\section{The Berry curvature dipole and a lost factor of one half}

The first calculation of the nonlinear Hall current below is \emph{wrong}. It confuses the amplitude of the field with its harmonic component and arrives at a response twice too large. The premises set out before it are sound and serve the mended derivation as well.

\subsection*{Premises}

Electrons of charge $-e$, with $e>0$, move in a time-reversal-symmetric crystal under a uniform electric field $\mathbf E(t)$ and no magnetic field. A band has energy $\varepsilon(\mathbf k)$, cell-periodic states $|u\rangle$ and Berry curvature $\boldsymbol\Omega=\nabla_{\mathbf k}\times i\langle u|\nabla_{\mathbf k}u\rangle$. We write $\partial_a=\partial/\partial k_a$, sum over repeated indices, and let $\int_k$ stand for $\int d^nk/(2\pi)^n$ over the Brillouin zone in $n$ dimensions, summed over bands. We assume semiclassical motion without interband transitions, with field-independent $\varepsilon$ and $\boldsymbol\Omega$,
\begin{equation}
\hbar\dot{\mathbf k}=-e\mathbf E,\qquad
\mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon+\frac e\hbar\,\mathbf E\times\boldsymbol\Omega ,
\end{equation}
and relaxation to the Fermi distribution $f_0$ with one constant time $\tau$,
\begin{equation}
\partial_t f-\frac e\hbar E_b\,\partial_b f=-\frac{f-f_0}{\tau}.
\end{equation}
The current density is $\mathbf j=-e\int_k f\,\mathbf v$, taken after transients have decayed. In the expansion $f=f_0+f_1+f_2+\dots$ in powers of the field, the first order obeys
\begin{equation}
\tau\,\partial_t f_1+f_1=\frac{e\tau}{\hbar}\,E_b(t)\,\partial_b f_0 .
\label{eq:bcd-f1}
\end{equation}

Time reversal makes $\varepsilon$ even and $\boldsymbol\Omega$ odd in $\mathbf k$. Hence $\int_k f_0\boldsymbol\Omega=0$, and there is no linear Hall current. The term $f_2$ is a combination of the even functions $\partial_b\partial_c f_0$, so its product with the odd group velocity integrates to zero. What remains at second order is $f_1$ times the anomalous velocity:
\begin{equation}
j^{(2)}_a(t)=\frac{e^2}{\hbar}\,\epsilon_{adc}\,E_c(t)\int_k f_1\,\Omega_d ,
\label{eq:bcd-j2}
\end{equation}
where $\epsilon_{xyz}=1$. The band structure enters through the Berry curvature dipole
\begin{equation}
D_{bd}=-\int_k(\partial_b f_0)\,\Omega_d=\int_k f_0\,\partial_b\Omega_d .
\label{eq:bcd-D}
\end{equation}
The two forms are related by partial integration over the periodic zone, with $\partial_b\Omega_d$ read as a distribution at a Weyl node. Since $\Omega_d$ is an area, $D_{bd}$ is dimensionless for $n=3$ and a length for $n=2$.

The complex amplitude $\mathcal E_b$ of the field and the response tensor $\chi_{abc}$ are defined by
\begin{equation}
E_b(t)=\mathrm{Re}\big[\mathcal E_b e^{i\omega t}\big],\qquad
j^{(2)}_a(t)=\mathrm{Re}\big[\chi_{abc}\mathcal E_b\mathcal E_c^*+\chi_{abc}\mathcal E_b\mathcal E_c\,e^{2i\omega t}\big].
\label{eq:bcd-def}
\end{equation}
The first term of the current is the rectified part and the second is the second harmonic.

\subsection*{The wrong attempt}

Split the real function $f_1$ into harmonic components,
\begin{equation}
f_1=g\,e^{i\omega t}+g^*e^{-i\omega t}=2\,\mathrm{Re}\big[g\,e^{i\omega t}\big].
\label{eq:bcd-g}
\end{equation}
For any complex $A$ and $B$,
\begin{equation}
\mathrm{Re}\big[Ae^{i\omega t}\big]\,\mathrm{Re}\big[Be^{i\omega t}\big]
=\tfrac12\,\mathrm{Re}\big[AB^*+AB\,e^{2i\omega t}\big].
\end{equation}
With $A=2\int_k g\,\Omega_d$ and $B=\mathcal E_c$, Eq.~\eqref{eq:bcd-j2} becomes
\begin{equation}
j^{(2)}_a(t)=\frac{e^2}{\hbar}\,\epsilon_{adc}\,
\mathrm{Re}\Big[\big(\mathcal E_c^*+\mathcal E_c\,e^{2i\omega t}\big)\int_k g\,\Omega_d\Big].
\label{eq:bcd-jg}
\end{equation}
To find $g$, the attempt collects the terms in $e^{i\omega t}$ in Eq.~\eqref{eq:bcd-f1} and writes
\begin{equation}
(1+i\omega\tau)\,g=\frac{e\tau}{\hbar}\,\mathcal E_b\,\partial_b f_0
\qquad\text{(wrong)}.
\label{eq:bcd-bad}
\end{equation}
Inserting this $g$ in Eq.~\eqref{eq:bcd-jg}, using Eq.~\eqref{eq:bcd-D} and comparing with Eq.~\eqref{eq:bcd-def} gives
\begin{equation}
\chi^{\mathrm{wrong}}_{abc}=-\epsilon_{adc}\,\frac{e^3\tau\,D_{bd}}{\hbar^2(1+i\omega\tau)}
\qquad\text{(wrong)}.
\label{eq:bcd-wrong}
\end{equation}

\subsection*{The symptom}

Checks of dimensions or symmetry cannot detect a numerical prefactor, but the static limit can, because it needs no harmonic components. For a constant field, Eq.~\eqref{eq:bcd-f1} gives $f_1=(e\tau/\hbar)E_b\partial_b f_0$, and Eq.~\eqref{eq:bcd-j2} gives
\begin{equation}
j^{(2)}_a=K_{abc}E_bE_c,\qquad K_{abc}=-\epsilon_{adc}\,\frac{e^3\tau}{\hbar^2}\,D_{bd}.
\end{equation}
Now take real amplitudes, $E_b=\mathcal E_b\cos\omega t$, and let $\omega\tau\to0$ at fixed phase $\omega t$. The time derivative drops out of Eq.~\eqref{eq:bcd-f1}, so the current follows the instantaneous field:
\begin{equation}
j^{(2)}_a\to K_{abc}\mathcal E_b\mathcal E_c\cos^2\omega t
=\tfrac12K_{abc}\mathcal E_b\mathcal E_c\,(1+\cos2\omega t).
\label{eq:bcd-slow}
\end{equation}
In the same limit Eq.~\eqref{eq:bcd-wrong} yields $K_{abc}\mathcal E_b\mathcal E_c(1+\cos2\omega t)$. At the crest of an arbitrarily slow oscillation it predicts twice the current that the same field drives when held constant. The attempt contradicts the equations from which it started.

\subsection*{The faulty line}

The fault lies in Eq.~\eqref{eq:bcd-bad}. Written in harmonic components, the field is
\begin{equation}
E_b(t)=\tfrac12\mathcal E_b\,e^{i\omega t}+\tfrac12\mathcal E_b^*\,e^{-i\omega t},
\end{equation}
so the coefficient of $e^{i\omega t}$ is $\mathcal E_b/2$. Equation~\eqref{eq:bcd-bad} has a harmonic component on its left and a full amplitude on its right. When its solution is substituted back, the left side of Eq.~\eqref{eq:bcd-f1} comes out as twice the right side, at every frequency.

\subsection*{The mended derivation}

Equating harmonic components on both sides gives
\begin{equation}
g=\frac{e\tau}{2\hbar}\,\frac{\mathcal E_b\,\partial_b f_0}{1+i\omega\tau},\qquad
\int_k g\,\Omega_d=-\frac{e\tau}{2\hbar}\,\frac{\mathcal E_b D_{bd}}{1+i\omega\tau}.
\end{equation}
Equation~\eqref{eq:bcd-jg} then takes the form of Eq.~\eqref{eq:bcd-def} with
\begin{equation}
\boxed{\;\chi_{abc}=-\epsilon_{adc}\,\frac{e^3\tau\,D_{bd}}{2\hbar^2(1+i\omega\tau)}\;}
\label{eq:bcd-chi}
\end{equation}
This tends to $K_{abc}/2$ as $\omega\tau\to0$ and reproduces Eq.~\eqref{eq:bcd-slow}. It holds under the premises used: time-reversal symmetry, semiclassical intraband motion, a constant $\tau$ and second order in a uniform field.

A route without complex amplitudes confirms the factor. The retarded solution of Eq.~\eqref{eq:bcd-f1} is
\begin{equation}
f_1(t)=\frac e\hbar\,\partial_b f_0\int_0^\infty ds\;e^{-s/\tau}E_b(t-s).
\label{eq:bcd-ret}
\end{equation}
For $E_b=\mathcal E_b\cos\omega t$ the integral equals $\tau\mathcal E_b(\cos\omega t+\omega\tau\sin\omega t)/(1+\omega^2\tau^2)$, which agrees with Eq.~\eqref{eq:bcd-g} for the mended $g$.

The coefficient of $e^{2i\omega t}$ in the current is $\tfrac12\chi_{abc}\mathcal E_b\mathcal E_c=2\chi_{abc}(\mathcal E_b/2)(\mathcal E_c/2)$. The tensor $\chi^{\mathrm{wrong}}_{abc}=2\chi_{abc}$ therefore links the harmonic components of field and second-harmonic current, whereas Eq.~\eqref{eq:bcd-def} asks for the link between their amplitudes.

The selection rules follow from Eq.~\eqref{eq:bcd-D}. Time reversal allows a dipole, since $\partial_b\Omega_d$ is even in $\mathbf k$. Because $\boldsymbol\Omega$ is an axial vector, a point operation $R$ of the crystal requires
\begin{equation}
D=(\det R)\,R\,D\,R^{\mathsf T},
\label{eq:bcd-sym}
\end{equation}
so inversion forces $D=0$. In two dimensions the dipole is the in-plane vector $(D_{xz},D_{yz})$. The mirror $x\to-x$ keeps $D_{xz}$ and reverses $D_{yz}$, so the dipole is normal to the mirror line. No nonzero vector in the plane is normal to two different directions, and a nonzero dipole thus permits at most one mirror line in the point group.

\subsection*{The size of the error in a Weyl semimetal}

Consider a conducting line along $x$ made of a model Weyl semimetal. We assume time-reversal symmetry and the point group $C_{4v}$, generated by a fourfold rotation about $z$ and the mirror $x\to-x$. In Eq.~\eqref{eq:bcd-sym} the mirror leaves $D_{xy}$, $D_{yx}$, $D_{xz}$ and $D_{zx}$. The rotation removes the last two and requires $D_{xy}=-D_{yx}\equiv D_0$, a single dimensionless number.

For a prescribed internal field $E_x=\mathcal E\cos\omega t$, Eq.~\eqref{eq:bcd-chi} gives $\chi_{zxx}=e^3\tau D_0/[2\hbar^2(1+i\omega\tau)]$ and a Hall current along the polar axis,
\begin{equation}
j^{(2)}_z(t)=\frac{j_s}{2}\left[\frac{1}{1+\omega^2\tau^2}+\frac{\cos(2\omega t-\varphi)}{\sqrt{1+\omega^2\tau^2}}\right],
\qquad j_s=\frac{e^3\tau D_0\mathcal E^2}{\hbar^2},
\end{equation}
where $\varphi=\arctan\omega\tau$ and $j_s$ is the Hall current density in a constant field $\mathcal E$. The integral in Eq.~\eqref{eq:bcd-ret} cannot exceed $\tau\mathcal E$ in magnitude, so $|j^{(2)}_z(t)|\le|j_s|$ at every frequency.

We assume $D_0=0.1$ and $\tau=0.1$~ps; the results below belong to this model. For $\mathcal E=100$~V/cm and $\omega/2\pi=1$~THz one finds $\omega\tau=0.628$, $\varphi=0.561$~rad and $j_s=37.0$~A/cm$^2$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mended & Wrong\\
\hline
$|\chi_{zxx}|$ (mA/V$^2$) & 1.57 & 3.13\\
Rectified current density (A/cm$^2$) & 13.3 & 26.5\\
Second-harmonic amplitude (A/cm$^2$) & 15.7 & 31.3\\
Peak of $j^{(2)}_z(t)$ (A/cm$^2$) & 28.9 & 57.8\\
\hline
\end{tabular}
\end{center}

The mended peak lies below $j_s$, while the wrong peak breaks that bound. The slip leaves the phase $\varphi$ and the ratio of the two parts of the current unchanged, but it doubles each part, overstating the second harmonic by 15.7~A/cm$^2$. Used in reverse, to infer the dipole from the model's true second-harmonic amplitude, Eq.~\eqref{eq:bcd-wrong} returns $D_0=0.050$, half the assumed value.

The plot below shows the mended and the wrong peak of $j^{(2)}_z(t)$ against frequency, together with the two parts whose sum is the mended peak, for $D_0=0.1$, $\tau=0.1$~ps and $\mathcal E=100$~V/cm. As $\omega\tau\to0$ each part tends to $j_s/2$, so the mended peak approaches $j_s$ from below, while the wrong one approaches $2j_s$. At high frequency the wrong peak also falls below $j_s$, and the bound no longer exposes the error, although the result is still twice too large.

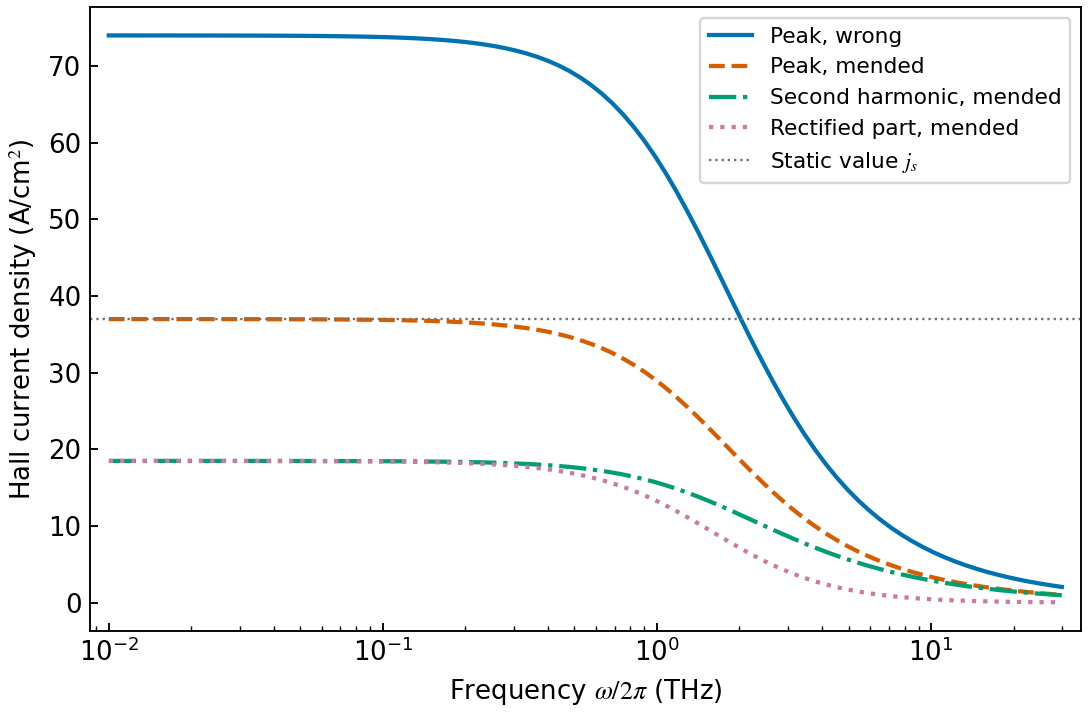

